\section*{Chiral wall energy and asymmetric bubble expansion}

\textbf{Model.} A model Pt/Co/Pt film holds an up-magnetised bubble in a down-magnetised surround; $H_z>0$ expands it. The in-plane field $H_x$ points along $+x$. Right ($s=+1$) and left ($s=-1$) flanks have their normals along $x$. Premises: domains stay at $m_z=\pm1$; the wall profile is $\theta=2\arctan e^{sx/\Delta}$ with fixed $\Delta$ and uniform in-plane angle $\varphi$ from $+x$; the wall's magnetostatic cost is $K_D m_x^2$ per volume, $K_D>0$; the chiral term is $D(m_x\partial_x m_z-m_z\partial_x m_x)$.

\textbf{Energy.} With $\int\sin^2\theta\,dx=2\Delta$ and $\int\sin\theta\,dx=\pi\Delta$,
\begin{equation}
\sigma(\varphi)=\sigma_0+2\Delta K_D\cos^2\varphi-\pi\Delta\mu_0M_sH_t\cos\varphi,
\end{equation}
\begin{equation}
H_t=H_x+sH_D,\qquad H_D=\frac{D}{\mu_0M_s\Delta}.
\end{equation}
Here $\sigma_0$ is the Bloch-wall energy at $H_t=0$. Minimising over $-1\le\cos\varphi\le1$ gives $\cos\varphi=H_t/H_c$ for $|H_t|<H_c=4K_D/(\pi\mu_0M_s)$, and $\cos\varphi=\pm1$ (sign of $H_t$) beyond:
\begin{equation}
\sigma=\begin{cases}
\sigma_0-\dfrac{\pi^2\Delta\mu_0^2M_s^2H_t^2}{8K_D}, & |H_t|<H_c,\\
\sigma_0+2\Delta K_D-\pi\Delta\mu_0M_s|H_t|, & |H_t|\ge H_c.
\end{cases}
\end{equation}
$\sigma$ falls as $|H_t|$ grows, so its maximum lies at $H_x=-sH_D$.

\textbf{Speed.} Assume creep at fixed $H_z$, with $v_0$ and $\chi$ common to both flanks and all cases:
\begin{equation}
v=v_0\exp\left[-\chi(\sigma/\sigma_0)^{1/4}\right].
\end{equation}
The flank with lower $\sigma$ is faster. Let $C=\sigma_L-\sigma_R$; $C>0$ means the right flank leads.

\textbf{Baseline.} $\mu_0H_x=$ 20 mT. Assumed: $M_s=$ 10⁶ A/m, $\Delta=$ 5 nm, $K_D=$ 20000 J/m$^3$, $D=$ 0.25 mJ/m$^2$, $\sigma_0=$ 8 mJ/m$^2$, $\chi=$ 20. Hence $\mu_0H_D=$ 50 mT and $\mu_0H_c=$ 25.5 mT. Both flanks are N\'eel walls, with cores along $+x$ (right) and $-x$ (left).

\subsection*{Question}
How do $C$ and $v_R/v_L$ respond if, each time from the baseline,
\begin{itemize}
\item[(a)] $D$ changes sign;
\item[(b)] $\mu_0H_x$ rises to 100 mT;
\item[(c)] $K_D$ doubles?
\end{itemize}

\subsection*{Reasoning}
(a) The flanks exchange their values of $|H_t|$. $C$ changes sign at equal size; the speed ratio inverts.

(b) While both walls are N\'eel,
\begin{equation}
C=\pi\Delta\mu_0M_s\bigl(|H_x+H_D|-|H_x-H_D|\bigr).
\end{equation}
The bracket is $2H_x$ for $0<H_x<H_D$ and $2H_D$ for $H_x>H_D$. In the new state both cores point along $+x$, and $C=2\pi D$. $C$ grows by the factor $H_D/H_x=$ 2.50 (baseline $H_x$), although the field grows by 5.

(c) At the minimum, $\partial\sigma/\partial K_D=2\Delta\cos^2\varphi$. The right wall stays N\'eel and pays in full. $H_c$ overtakes $|H_t|$ on the left; that core rotates and pays less. $C$ shrinks but stays positive, since $|H_t|$ is still larger on the right.

\subsection*{Calculation}
Cases (a) and (b) use the N\'eel branch on both flanks. In (c), $\mu_0H_c=$ 50.9 mT, so the left flank uses the quadratic branch. Energies in mJ/m$^2$:

\begin{center}
\begin{tabular}{lcccc}
case & $\sigma_R$ & $\sigma_L$ & $C$ & $v_R/v_L$\\ \hline
baseline & 7.10 & 7.73 & 0.628 & 1.52\\
(a) & 7.73 & 7.10 & −0.628 & 0.660\\
(b) & 5.84 & 7.41 & 1.57 & 3.11\\
(c) & 7.30 & 7.86 & 0.561 & 1.44
\end{tabular}
\end{center}

The right flank leads more strongly in (b) and less strongly in (c); in (a) the left flank leads.

The comparison of $C$ across the three cases is plotted against $\mu_0H_x$, using both branches of $\sigma$, with $M_s=$ 10⁶ A/m, $\Delta=$ 5 nm and $|D|=$ 0.25 mJ/m$^2$ held fixed, and $K_D=$ 20000 J/m$^3$ except where doubled. At the baseline field of 20 mT, reversing $D$ mirrors $C$ about zero, while doubling $K_D$ lowers it only slightly. Along the baseline curve $C$ first rises with the field and then levels off, so the field of case (b) lies on the plateau.

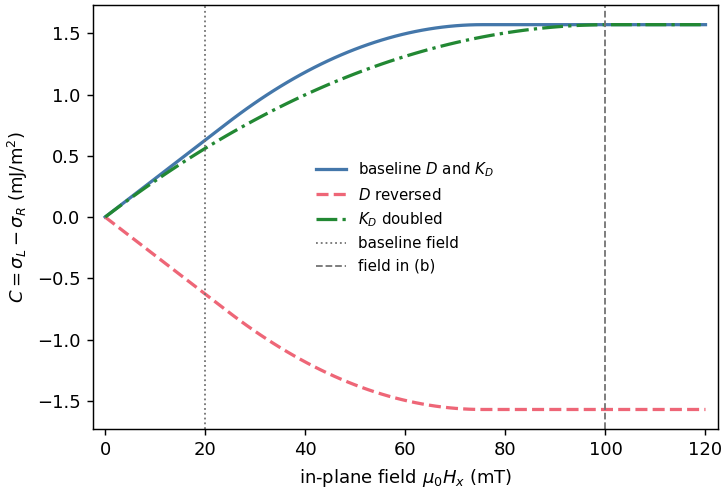

